# Levinson relation: boundary trap density from the transfer curve

The transfer curve of a polycrystalline silicon transistor at small drain voltage contains the density of electron traps at its grain boundaries. For an n-channel device that meets the premises below,

$$I_D=\mu_0 C_{ox}\frac{W}{L}\,V V_D\exp\!\left(-\frac{q^3N_t^2t}{8\,\varepsilon\,kT\,C_{ox}V}\right),$$

so $\ln(I_D/V)$ plotted against $1/V$ is a straight line whose slope gives $N_t$. This page derives the law from electrostatics and thermionic emission, then inverts it.

## Conventions

- $q>0$ is the elementary charge; an electron carries $-q$. Currents and voltages are given as positive magnitudes.
- $V=V_G-V_0$ is the gate overdrive. $V_0$ is the gate voltage at which the gate induces no charge in the film (the flat-band voltage).
- $C_{ox}$ is the gate capacitance per area. $W$, $L$ and $t$ are the width, length and thickness of the channel.
- $\varepsilon$ is the absolute permittivity of the film, $T$ the temperature and $k$ Boltzmann's constant.
- $N_t$ is the number of traps per area of grain boundary. It is not a density per area of film.
- $L_g$ is the distance between neighbouring boundaries, and $m$ the electron's effective mass.

## Premises

1. **Gate charge.** The film is undoped. The gate induces $C_{ox}V/q$ electrons per area of film, counting free and trapped ones together, and they are spread uniformly over the thickness $t$.
2. **Background.** For the electrostatics along the channel, the positive gate charge that balances these electrons is represented by a fixed, uniform density $+qn$ inside the film.
3. **Boundaries.** Boundaries are identical planes that cross the channel at right angles to the current, a distance $L_g$ apart. Their traps are neutral when empty, and all of them are filled.
4. **Depletion.** Next to each boundary lies a region without free electrons, with a sharp edge. Beyond it the grain is neutral. The depleted regions of neighbouring boundaries do not meet.
5. **Transport.** Electrons in the neutral grain follow Maxwell–Boltzmann statistics with one isotropic mass $m$. They cross a boundary by thermionic emission, without collisions in the depleted region and without tunnelling. The voltage drop in the grain interiors is neglected.
6. **Linear regime.** $V_D$ is small enough to keep terms of first order in $V_D$.

## Step 1: the electron density set by the gate

Dividing the induced electrons per area by the thickness gives

$$n=\frac{C_{ox}V}{q\,t}.$$

By premise 2 this is also the background density. In the neutral part of a grain the free electrons balance the background, so their density there is $n$.

## Step 2: the barrier at a boundary

Let $x$ be the distance from a boundary. At zero drain voltage the depleted regions on its two sides have the same width $x_d$. Per area of boundary, the trapped charge $-qN_t$ must balance the background charge uncovered on both sides:

$$2\,q\,n\,x_d=qN_t\quad\Longrightarrow\quad x_d=\frac{N_t}{2n}.$$

Inside the depleted region the charge density is $+qn$. Poisson's equation for the potential $\phi$ reads

$$\frac{d^2\phi}{dx^2}=-\frac{qn}{\varepsilon}.$$

The field vanishes at the edge $x=x_d$, where the neutral grain begins. One integration therefore gives

$$\frac{d\phi}{dx}=\frac{qn}{\varepsilon}(x_d-x).$$

The potential rises from the boundary into the grain. An electron has potential energy $-q\phi$, so it meets a barrier at the boundary. A second integration gives its height in volts:

$$V_B=\int_0^{x_d}\frac{qn}{\varepsilon}(x_d-x)\,dx=\frac{qn\,x_d^2}{2\varepsilon}=\frac{qN_t^2}{8\,\varepsilon\,n}.$$

The factor 8 has two origins: a 2 from integrating the linear field, and a 4 from squaring $x_d=N_t/(2n)$. More gate charge means a narrower depleted region and a lower barrier.

## Step 3: emission over a barrier

Consider a barrier of height $\varphi$ in volts, approached from a neutral grain. The velocity component $u$ normal to the boundary has the distribution

$$f(u)=n\sqrt{\frac{m}{2\pi kT}}\;e^{-mu^2/(2kT)}.$$

An electron crosses if it moves towards the boundary with $mu^2/2>q\varphi$. The flux of such electrons is

$$\int_{\sqrt{2q\varphi/m}}^{\infty}u\,f(u)\,du=n\,v_T\,e^{-q\varphi/(kT)},\qquad v_T=\sqrt{\frac{kT}{2\pi m}}.$$

The integral follows from $u\,e^{-mu^2/(2kT)}=-\dfrac{kT}{m}\dfrac{d}{du}e^{-mu^2/(2kT)}$.

## Step 4: a small voltage across one boundary

A voltage $v$ across the boundary makes the two depleted widths unequal. Call them $x_1$ on the side from which the net electron flow comes and $x_2$ on the other side. The traps stay filled, so charge balance and the voltage condition are

$$x_1+x_2=\frac{N_t}{n},\qquad \frac{qn}{2\varepsilon}\left(x_2^2-x_1^2\right)=v.$$

Factor the second equation as $(x_2-x_1)(x_2+x_1)$ and insert the first:

$$x_2-x_1=\frac{2\varepsilon v}{qN_t},\qquad x_{1,2}=\frac{N_t}{2n}\mp\frac{\varepsilon v}{qN_t}.$$

The barriers seen from the two sides are $\varphi_i=qn\,x_i^2/(2\varepsilon)$. With $V_B$ from Step 2 they become

$$\varphi_{1,2}=V_B\left(1\mp\frac{v}{4V_B}\right)^2=V_B\mp\frac v2+\frac{v^2}{16V_B}.$$

The net current density is the difference of the two emission currents:

$$J=q\,n\,v_T\left(e^{-q\varphi_1/(kT)}-e^{-q\varphi_2/(kT)}\right)$$

$$\phantom{J}=2\,q\,n\,v_T\,e^{-qV_B/(kT)}\,e^{-qv^2/(16V_BkT)}\sinh\frac{qv}{2kT}.$$

For $v\ll 2kT/q$ and $v^2\ll16V_BkT/q$, the second exponential tends to 1 and the hyperbolic sine to its argument. To first order in $v$,

$$J=\frac{q^2n\,v_T}{kT}\,e^{-qV_B/(kT)}\,v.$$

## Step 5: boundaries in series

The channel contains $L/L_g$ identical boundaries that carry the same current. Each therefore takes the same share of the drain voltage:

$$v=V_D\frac{L_g}{L}.$$

Inserting this into Step 4 gives a current density proportional to the mean field $V_D/L$:

$$J=q\,n\,\mu_B\frac{V_D}{L},\qquad \mu_B=\mu_0\,e^{-qV_B/(kT)},$$

$$\mu_0=\frac{qL_gv_T}{kT}=\frac{qL_g}{\sqrt{2\pi m\,kT}}.$$

The prefactor $\mu_0$ depends on grain length, mass and temperature. It does not contain $V$.

A sufficient condition for neglecting the grain interiors can now be stated. With an interior mobility $\mu_g$, the interior field is $J/(qn\mu_g)$, and it acts over a length smaller than $L_g$. The interior drop is therefore smaller than $J L_g/(qn\mu_g)$, while the boundary drop is $JL_g/(qn\mu_B)$. The ratio of the two is below $\mu_B/\mu_g$, so $\mu_B\ll\mu_g$ is sufficient for neglecting the interior drop.

## Step 6: the transfer curve

The current flows through the cross-section $Wt$. Step 1 gives $qnt=C_{ox}V$, hence

$$I_D=WtJ=\mu_0C_{ox}\frac WL\,V V_D\,e^{-qV_B/(kT)}.$$

Now put $n=C_{ox}V/(qt)$ into the barrier:

$$\frac{qV_B}{kT}=\frac{q^2N_t^2}{8\varepsilon kT}\cdot\frac{qt}{C_{ox}V}=\frac{V_*}{V},\qquad V_*=\frac{q^3N_t^2\,t}{8\,\varepsilon\,kT\,C_{ox}}.$$

The result is the law stated at the top:

$$I_D=\mu_0C_{ox}\frac WL\,V V_D\,e^{-V_*/V}.$$

The voltage $V_*$ is the overdrive at which the formula gives a barrier of $kT$.

## Step 7: the slope

A logarithm needs a dimensionless argument, so choose a reference $G_0=1$ nA/V and define

$$y=\ln\frac{I_D/V}{G_0}=\ln\frac{\mu_0C_{ox}WV_D}{L\,G_0}-V_*\cdot\frac1V.$$

At fixed $V_D$ and $T$ the first term is constant. The slope is

$$S=\frac{dy}{d(1/V)}=-V_*,$$

and the trap density follows as

$$\boxed{\,N_t=\sqrt{\frac{8\,\varepsilon\,kT\,C_{ox}\,|S|}{q^3\,t}}\,}$$

The choice of $G_0$ shifts the line vertically and leaves $S$ unchanged. The intercept $b$ at $1/V=0$ supplies the second parameter:

$$\mu_0=\frac{L\,G_0\,e^{b}}{C_{ox}WV_D},\qquad L_g=\frac{\mu_0\sqrt{2\pi m\,kT}}{q}.$$

## Conditions on the bias

**Neutral grain interior.** The depleted regions stay apart if $2x_d<L_g$, that is $N_t<nL_g$. In terms of the overdrive,

$$V>\frac{qN_t\,t}{C_{ox}L_g}.$$

**Drain voltage.** Let $\psi$ be the channel potential, rising from 0 at the source to $V_D$ at the drain. The local overdrive is $V-\psi$. Replace the sum over many boundaries by an integral and write $g(V)=\mu_0C_{ox}W\,V e^{-V_*/V}$. Current continuity then gives

$$I_DL=\int_0^{V_D}g(V-\psi)\,d\psi= g(V)V_D\left[1-\frac{V_D}{2}\left(\frac1V+\frac{V_*}{V^2}\right)+\dots\right],$$

because $g'/g=1/V+V_*/V^2$. The linear regime thus requires $V_D\ll V^2/V_*$ in addition to $V_D\ll V$. When $V_*>V$, the first condition is the stricter one.

## The origin of the overdrive

$V$ counts all induced electrons, including those that fill traps. Its origin is $V_0$, not a threshold read from a tangent to the transfer curve. The tangent at overdrive $V$ meets the voltage axis at

$$V-\frac{I_D}{dI_D/dV}=\frac{V\,V_*}{V+V_*},$$

which is greater than zero and moves with the point of tangency.

Suppose the assumed origin is too high by $\delta$, so that the plot uses $V'=V-\delta$. The local slope becomes

$$S'=-V'^2\frac{d}{dV'}\ln\frac{I_D}{V'}=-V_*\left(\frac{V'}{V}\right)^2+\delta\,\frac{V'}{V}.$$

Since $N_t\propto\sqrt{|S|}$, the relative error of the trap density to first order in $\delta$ is

$$\frac{\Delta N_t}{N_t}=-\frac{\delta}{V}-\frac{\delta}{2V_*}.$$

An origin set too high makes the trap density come out too low.

## Illustration: a 50 nm laser-crystallised channel before hydrogenation

Take a model silicon channel of this kind with $t=$ 50 nm, $W=$ 20 µm and $L=$ 10 µm, at $T=$ 300 K and $V_D=$ 20 mV. The gate oxide is 100 nm thick. The assumed relative permittivities are 12 for the film and 4 for the oxide, which gives $C_{ox}=$ 35.4 nF/cm². The readings are made up for this exercise, with $V$ already counted from $V_0$.

| $V$ (V) | $I_D$ (nA) | $1/V$ (V⁻¹) | $y$ |
|---|---|---|---|
| 10 | 2.70 | 0.100 | −1.31 |
| 12 | 18.0 | 0.0833 | 0.405 |
| 14 | 71.7 | 0.0714 | 1.63 |
| 16 | 206 | 0.0625 | 2.56 |

**Line.** With $x_i=1/V_i$ and bars for means over the four readings, least squares gives

$$S=\frac{\sum_i(x_i-\bar x)(y_i-\bar y)}{\sum_i(x_i-\bar x)^2},\qquad b=\bar y-S\bar x.$$

The slope is $S=$ −103 V and the intercept $b=$ 8.99. The largest deviation of a reading from the line is 0.0017 in $y$.

The least-squares line falls steadily with $1/V$ and runs through all four readings. The plot shows $y$ against $1/V$ at $V_D=$ 20 mV and $T=$ 300 K, with the line extended beyond the readings to $1/V=0$, where its height is the intercept $b$.

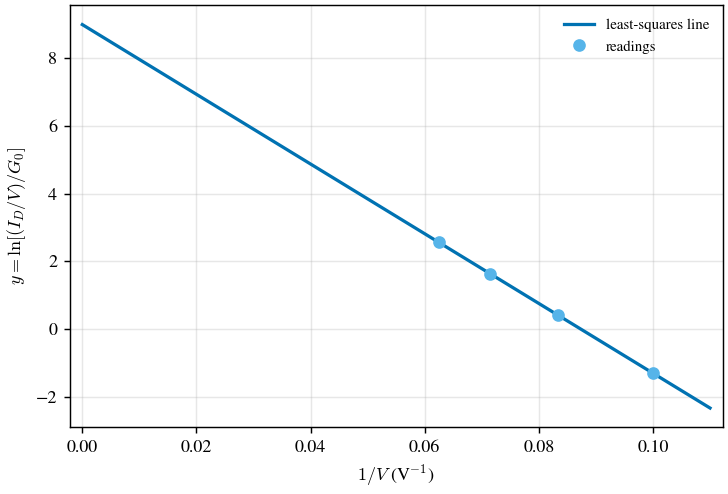

**Trap density.** The boxed formula gives

$$N_t=\sqrt{\frac{8\,\varepsilon\,kT\,C_{ox}|S|}{q^3t}},$$

which is 2.50 × 10¹² cm⁻² of boundary area.

**Check of the premises.**

- *Grain length.* The intercept gives $\mu_0=$ 5690 cm²/(V s). With an assumed effective mass of 0.3 free-electron masses, $L_g=$ 300 nm.
- *Depletion.* At the lowest overdrive $n=$ 4.42 × 10¹⁷ cm⁻³ and $2x_d=$ 56.5 nm, which is less than $L_g$.
- *Barrier.* $qV_B$ falls from 266 meV at the lowest overdrive to 167 meV at the highest. Both exceed $3kT$.
- *Statistics.* At the highest overdrive $n$ is 0.17 of the effective density of states $2(2\pi mkT/h^2)^{3/2}$ of the model band.
- *Grain interiors.* $\mu_B$ reaches 9.08 cm²/(V s) at the highest overdrive. For an assumed interior mobility of 300 cm²/(V s), the ratio $\mu_B/\mu_g$ is 0.030.
- *Drain voltage.* One boundary carries $v=$ 0.599 mV, against $2kT/q=$ 51.7 mV. The first-order reduction of the current along the channel is 1.1 % at the lowest overdrive.
- *Origin.* Setting $V_0$ too high by 0.5 V would change $N_t$ by −4.4 %, evaluated to first order at $V=$ 12 V.

For this model channel before hydrogenation, the transfer curve therefore yields a boundary trap density of 2.50 × 10¹² cm⁻².